# Remove the cone, keep the twist

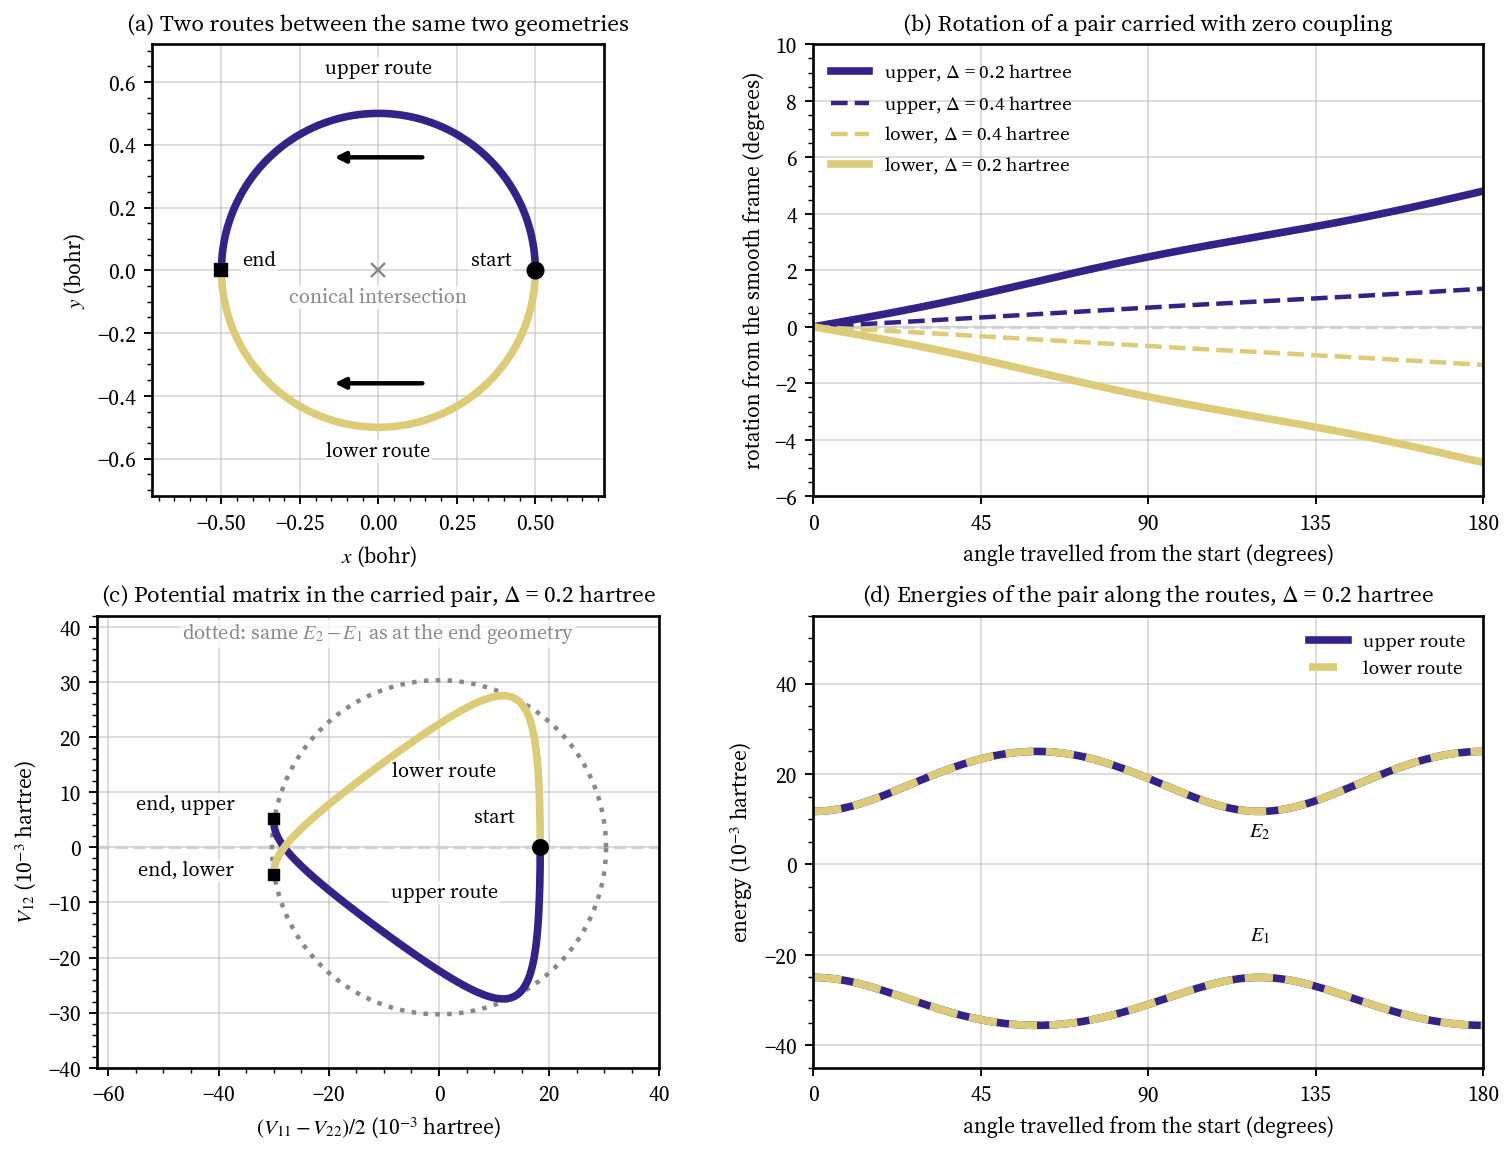

Two electronic states are carried along each half circle with zero derivative coupling between them. They arrive rotated differently, and the conical intersection inside the loop usually gets the blame. The model behind the curves lets us test that: a linear term $\kappa r$ makes the cone, while a third state, higher by $\Delta$, couples to the pair with strength $\lambda r$. Here $r$ is the distance from the intersection, and $\lambda = 0.10$ hartree/bohr.

**Prediction:** set $\kappa = 0$, keep $\Delta = 0.2$ hartree, and the end points of the solid curves in (b) will hardly move.

## Why the rotation stays

Compare solid with dashed in (b). The cone term is the same, only $\Delta$ has doubled, yet the final rotation drops by a factor of about 3.6. That is close to the factor of 4 expected if the rotation scales as $(\lambda r/\Delta)^2$, which doesn't contain $\kappa$.

Without the cone term, the third state tilts by a constant angle $\beta$, with $\tan 2\beta = 2\lambda r/\Delta = 0.5$ at $r = 0.5$ bohr, so $\beta = 13.28^\circ$. Each route then rotates the pair by

$$180^\circ\,(1-\cos\beta) \approx 4.8^\circ$$

in opposite senses. Check this against the right-hand edge of (b). Only the gentle waviness should go, leaving straight lines, because every direction around the circle becomes equivalent.

## What changes instead

Panel (d) should go flat. Without the third state, the levels at both ends would now be $\pm25$ (in $10^{-3}$ hartree). See how far $E_2$ is pushed below $+25$ at the start, and $E_1$ below $-25$ at the end. The push for $\kappa = 0$ lies between these two: $E_1 = -11.8$, with $E_2 = 0$.

In (c), the two end values of $V_{12}$ should therefore close in to about $\pm1$. This would look like a cure, but the gap has shrunk, not the angle. The pair would still disagree with itself by $9.6^\circ$, with no conical intersection left to blame.